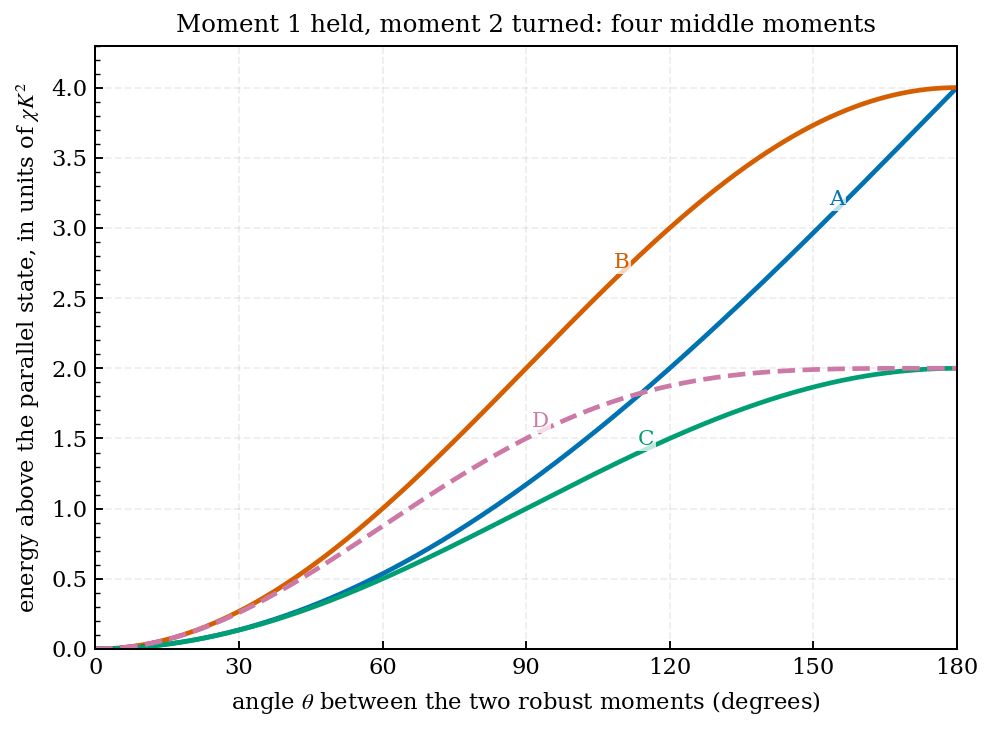

Two robust moments, with unit vectors $\mathbf e_1$ and $\mathbf e_2$, polarize an atom between them that has no moment of its own. In the simplest model its induced moment $\mathbf m$ has the energy

$$E=-K\,\mathbf m\cdot(\mathbf e_1+\mathbf e_2)+\frac{m^2}{2\chi},$$

with exchange coupling $K$ and local susceptibility $\chi$. In the parallel state $m=m_0=2\chi K$. Now hold $\mathbf e_1$, turn $\mathbf e_2$, and release the middle moment one freedom at a time.

**Nothing released (B).** The middle moment stays at length $m_0$ along $\mathbf e_1$. Only its bond to $\mathbf e_2$ changes, which gives a cosine of amplitude $Km_0$.

**Length released (D).** Near the left edge D is hard to tell from B. The field component along $\mathbf e_1$ falls only as $\theta^2$, so adjusting the length saves energy only as $\theta^4$. At $180^\circ$ the field has vanished and so has the moment, which returns its whole polarization cost, $m_0^2/2\chi=2\chi K^2$. Check this against the gap between B and D at the right edge.

**Direction released instead (A).** The length is again $m_0$, but the moment turns to the bisector of $\mathbf e_1$ and $\mathbf e_2$. The transverse field that turns it is linear in $\theta$, so the saving begins at $\theta^2$ and the initial curvature is halved. At $180^\circ$ there is no field left to follow, and A rejoins B.

**Both released (C).** C starts with A and ends with D. Direction has set the small-angle stiffness, length the cost of reversal. The result is again a cosine,

$$\Delta E=\chi K^2(1-\cos\theta),$$

so the middle atom can be replaced by a Heisenberg coupling $\chi K^2$ between its neighbours.

Compare B and C at any angle: their ratio never changes. A cosine energy curve is therefore no evidence that the middle moment has relaxed; freezing both freedoms preserves the shape and doubles the coupling. Freezing just one spoils the shape. A cosine fitted to the first $30^\circ$ of A would end near C at $180^\circ$, at half the true height of A.